# Steady tunnelling of a crack through a buried tensile layer

**Result.** A crack that tunnels through a buried layer of thickness $h$ and tensile stress $\sigma$ releases, per unit area of new crack,

$$G_{ss}=\frac{\pi\sigma^2h}{4E'},\qquad E'=\frac{E}{1-\nu^2}.$$

## 1. Premises and conventions

**Axes.** $x$ runs across the layer, $y$ in the layer plane and normal to the crack, $z$ along the tunnelling direction. The layer fills $|x|<a$ with $a=h/2$. The crack lies in the plane $y=0$, fills the layer thickness $|x|<a$, and advances towards $+z$.

**Premises.**

1. Layer and matrix are linear elastic and isotropic, with the same Young's modulus $E$ and Poisson ratio $\nu$. The interfaces stay bonded.
2. The matrix is unbounded and free of stress before cracking. The layer then carries the uniform stress $\sigma_{yy}=\sigma>0$, with no shear traction on the plane $y=0$.
3. The crack faces are free of traction. The two long edges of the crack stay at the interfaces $x=\pm a$.
4. The advance is quasi-static. The front is far from both ends of the crack path and keeps its shape as it moves.
5. The remote boundary is held fixed, so it does no work.

**Area convention.** An advance $d\ell$ creates the crack area $h\,d\ell$. The two faces are not counted separately. $G_{ss}$ is the release rate averaged over the front.

## 2. Steady state: compare two slices

Let $\Pi$ be the potential energy of the body. When the front advances by $d\ell$, the fields around it are carried along unchanged. The net change is that a slice of length $d\ell$ far ahead, still intact, has been replaced by a slice of the same length far behind, fully cracked. Hence

$$-d\Pi=U\,d\ell,\qquad G_{ss}=\frac{U}{h},\tag{1}$$

where $U$ is the energy released per unit length in $z$ when an intact slice becomes a cracked one. The shape of the front drops out.

Far behind the front the added displacements do not depend on $z$. The crack removes no shear traction along $z$, and the remote boundary prevents a uniform extension along $z$. The added field therefore has $u_z=0$: it is a plane-strain field.

## 3. Energy released in one slice

Cut the slice along $|x|<a$, but hold the faces with the traction that acted there before. Nothing moves. Now reduce this traction to $\lambda\sigma$, with $\lambda$ going slowly from 1 to 0.

Let $\delta(x)$ be the final opening. By linearity the opening at stage $\lambda$ is $(1-\lambda)\delta(x)$. The restraint pulls the faces together while they move apart, so the body does work on the restraint:

$$U=\int_{-a}^{a}\!dx\int_0^1\lambda\sigma\,\delta(x)\,d\lambda=\frac{\sigma}{2}\int_{-a}^{a}\delta(x)\,dx.\tag{2}$$

The process is reversible and the remote boundary does no work, so this work equals the loss of potential energy. It remains to find $\delta(x)$.

## 4. The added field

By superposition, the final field is the initial one plus an added field. The added field must satisfy

- $\sigma_{yy}=-\sigma$ and $\sigma_{xy}=0$ on the faces $y=0^\pm$, $|x|<a$;
- continuous displacement and traction across $y=0$ for $|x|>a$;
- vanishing displacement at infinity.

The initial stress of the layer does not enter the elastic equations for the added field, and the elastic constants are uniform. This is therefore the problem of one crack in a homogeneous body.

**General form.** Let $\zeta=x+iy$, let $Z(\zeta)$ be analytic off the crack, and let $\hat Z'=Z$. With the shear modulus $\mu=E/[2(1+\nu)]$, take

$$\sigma_{xx}=\operatorname{Re}Z-y\operatorname{Im}Z',\quad \sigma_{yy}=\operatorname{Re}Z+y\operatorname{Im}Z',\quad \sigma_{xy}=-y\operatorname{Re}Z',\tag{3}$$

$$2\mu u_x=(1-2\nu)\operatorname{Re}\hat Z-y\operatorname{Im}Z,\quad 2\mu u_y=2(1-\nu)\operatorname{Im}\hat Z-y\operatorname{Re}Z.\tag{4}$$

For an analytic $f$, $\partial_y\operatorname{Re}f=-\operatorname{Im}f'$ and $\partial_y\operatorname{Im}f=\operatorname{Re}f'$.

*Equilibrium.* Along $x$,

$$\partial_x\sigma_{xx}+\partial_y\sigma_{xy}=\operatorname{Re}Z'-y\operatorname{Im}Z''-\operatorname{Re}Z'+y\operatorname{Im}Z''=0.$$

Along $y$,

$$\partial_x\sigma_{xy}+\partial_y\sigma_{yy}=-y\operatorname{Re}Z''-\operatorname{Im}Z'+\operatorname{Im}Z'+y\operatorname{Re}Z''=0.$$

*Hooke's law in plane strain.* From (4),

$$2\mu\,\partial_yu_y=(1-2\nu)\operatorname{Re}Z+y\operatorname{Im}Z'=(1-\nu)\sigma_{yy}-\nu\sigma_{xx},$$

$$2\mu\,\partial_xu_x=(1-2\nu)\operatorname{Re}Z-y\operatorname{Im}Z'=(1-\nu)\sigma_{xx}-\nu\sigma_{yy},$$

$$2\mu(\partial_yu_x+\partial_xu_y)=-2y\operatorname{Re}Z'=2\sigma_{xy}.$$

So (3) and (4) solve the elastic equations for every such $Z$.

**Choice for the crack.** Take

$$Z=\sigma\left(\frac{\zeta}{\sqrt{\zeta^2-a^2}}-1\right),\qquad \hat Z=\sigma\left(\sqrt{\zeta^2-a^2}-\zeta\right),\tag{5}$$

with $\sqrt{\zeta^2-a^2}=\sqrt{\zeta-a}\,\sqrt{\zeta+a}$ in principal values. This root is cut along the crack and tends to $\zeta$ at infinity.

*On the faces.* For $|x|<a$ and $y\to0^\pm$ the root tends to $\pm i\sqrt{a^2-x^2}$. Its quotient with $x$ is imaginary, so $\operatorname{Re}Z=-\sigma$. The terms with a factor $y$ vanish. Hence $\sigma_{yy}=-\sigma$ and $\sigma_{xy}=0$, as required.

*Beside the crack.* For $|x|>a$, $Z$ and $\hat Z$ are analytic across $y=0$, so displacement and traction are continuous.

*At infinity.* $\hat Z\to-\sigma a^2/(2\zeta)$, so the displacements fall as $1/|\zeta|$ and satisfy the fixed remote boundary in the limit.

*At the edges.* The stress grows as $r^{-1/2}$ with distance $r$ from an edge. The energy density grows as $r^{-1}$, which is integrable over an area. The strain energy is finite, and the uniqueness theorem of linear elasticity for finite-energy fields identifies (5) as the solution.

## 5. Opening of the crack

On the upper face, (4) and (5) give

$$u_y(x,0^+)=\frac{(1-\nu)\sigma}{\mu}\sqrt{a^2-x^2}=\frac{2(1-\nu^2)\sigma}{E}\sqrt{a^2-x^2}.$$

The lower face moves by the opposite amount. Therefore

$$\delta(x)=u_y(x,0^+)-u_y(x,0^-)=\frac{4\sigma}{E'}\sqrt{a^2-x^2}.\tag{6}$$

The opening is positive for $\sigma>0$, so the faces do not touch.

## 6. Energy release rate

Insert (6) in (2). The integral of $\sqrt{a^2-x^2}$ is the area of a half disc, $\pi a^2/2$:

$$U=\frac{\sigma}{2}\,\frac{4\sigma}{E'}\,\frac{\pi a^2}{2}=\frac{\pi\sigma^2a^2}{E'}=\frac{\pi\sigma^2h^2}{4E'}.\tag{7}$$

Division by $h$, as in (1), gives

$$\boxed{G_{ss}=\frac{\pi\sigma^2h}{4E'}}\tag{8}$$

## 7. Second route, and the load on the long edges

Make the same slice crack by widening it from zero. At half-width $b\le a$ the added field is (5) with $a$ replaced by $b$. Ahead of an edge, at $x=b+r$, the singular stress gives the stress intensity factor

$$K=\lim_{r\to0^+}\sqrt{2\pi r}\;\sigma\left(\frac{b+r}{\sqrt{r(2b+r)}}-1\right)=\sigma\sqrt{\pi b}.$$

Irwin's relation for mode I in plane strain, $G=K^2/E'$, gives $\pi\sigma^2b/E'$ at each edge. Two edges advance by $db$, so

$$U=\int_0^a\frac{2\pi\sigma^2b}{E'}\,db=\frac{\pi\sigma^2a^2}{E'},$$

in agreement with (7).

At full width, $b=h/2$, each long edge carries

$$G_{edge}=\frac{\pi\sigma^2h}{2E'}=2G_{ss}.\tag{9}$$

The factor 2 follows from the average over width: the edge release rate grows linearly with $b$, and $G_{ss}$ is its mean from zero to full width.

Let $\Gamma_m$ be the fracture energy of the matrix for growth in the crack plane. Premise 3 then requires $\Gamma_m>2G_{ss}$. Equal elastic constants do not supply this condition; it is a separate demand on the fracture energies.

## 8. Critical thickness

Let $\Gamma$ be the fracture energy of the layer, per unit crack area and independent of $h$. Steady quasi-static tunnelling requires $G_{ss}=\Gamma$, hence

$$h_c=\frac{4E'\Gamma}{\pi\sigma^2}.\tag{10}$$

For $h<h_c$ the release is smaller than the cost, and steady tunnelling cannot proceed. At $h=h_c$, confinement to the layer requires $\Gamma_m>2\Gamma$.

**Stress from mismatch.** Suppose the layer is stretched elastically by the same strain $\varepsilon$ along $y$ and $z$ to fit the matrix, with $\sigma_{xx}=0$. Hooke's law reads $\varepsilon=(\sigma-\nu\sigma)/E$, so

$$\sigma=\frac{E\varepsilon}{1-\nu},\qquad G_{ss}=\frac{\pi}{4}\,\frac{1+\nu}{1-\nu}\,E\varepsilon^2h.\tag{11}$$

At fixed elastic constants and $\Gamma$, doubling the mismatch strain divides $h_c$ by four.

## 9. Numerical illustration: a buried semiconductor layer

Consider a model epitaxial stack: a tensile semiconductor layer buried deep in a semiconductor matrix, with isotropic and equal elastic constants. The layer thickness is given as $h=$ 500 nm. All material parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Young's modulus $E$ | 90 GPa |
| Poisson ratio $\nu$ | 0.3 |
| tensile mismatch strain $\varepsilon$ | 0.4 % |
| fracture energy of the layer $\Gamma$ | 1.5 J/m² |
| fracture energy of the matrix $\Gamma_m$ | 4 J/m² |

**Stress and modulus.** Equation (11) gives $\sigma=$ 514 MPa. The plane-strain modulus is $E'=$ 98.9 GPa.

**Release rate.** Equation (8) gives $G_{ss}=$ 1.05 J/m². This is below $\Gamma$, so a crack cannot tunnel steadily through this model layer.

**Critical thickness.** Equation (10) gives $h_c=$ 714 nm, at the same strain.

**Confinement.** At $h_c$ each long edge carries $2\Gamma=$ 3 J/m². This is below the assumed $\Gamma_m$, so the edges stay at the interfaces, as premise 3 demands.

The plot below shows the thicknesses at which $G_{ss}=\Gamma$ and $2G_{ss}=\Gamma_m$ against the mismatch strain, with $E$, $\nu$, $\Gamma$ and $\Gamma_m$ held at the values of the table. The model layer, where the two marked lines cross, lies below both curves; at its given thickness it would reach the critical condition at a strain of 0.478 %. Between the curves the release rate exceeds $\Gamma$ while the long edges still satisfy $\Gamma_m>2G_{ss}$, and this window narrows as the strain grows.

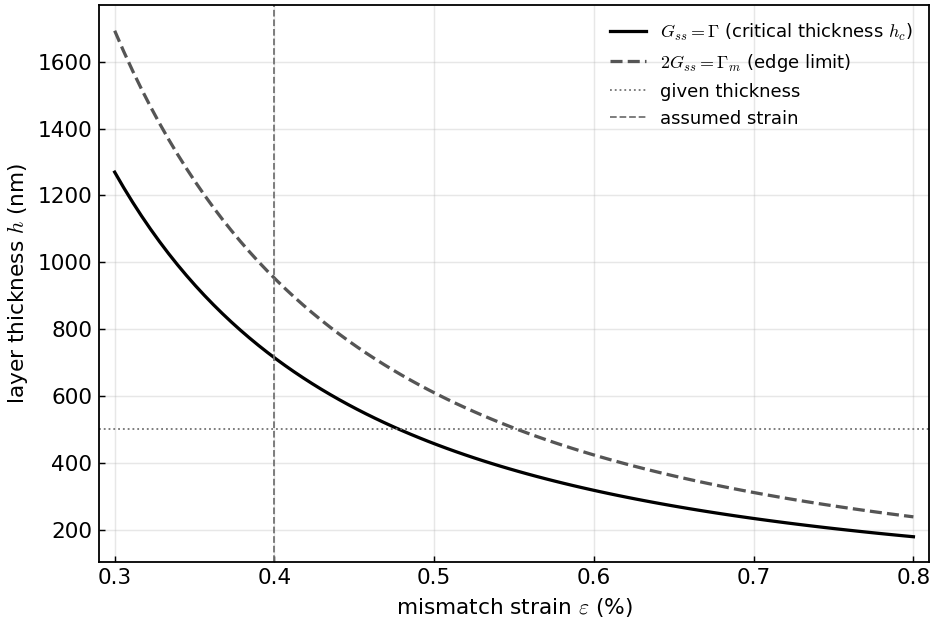

**Opening.** If a crack through the given layer were present, (6) at $x=0$ would give its largest opening, $2\sigma h/E'=$ 5.20 nm.

These values belong to the model stack and its assumed parameters.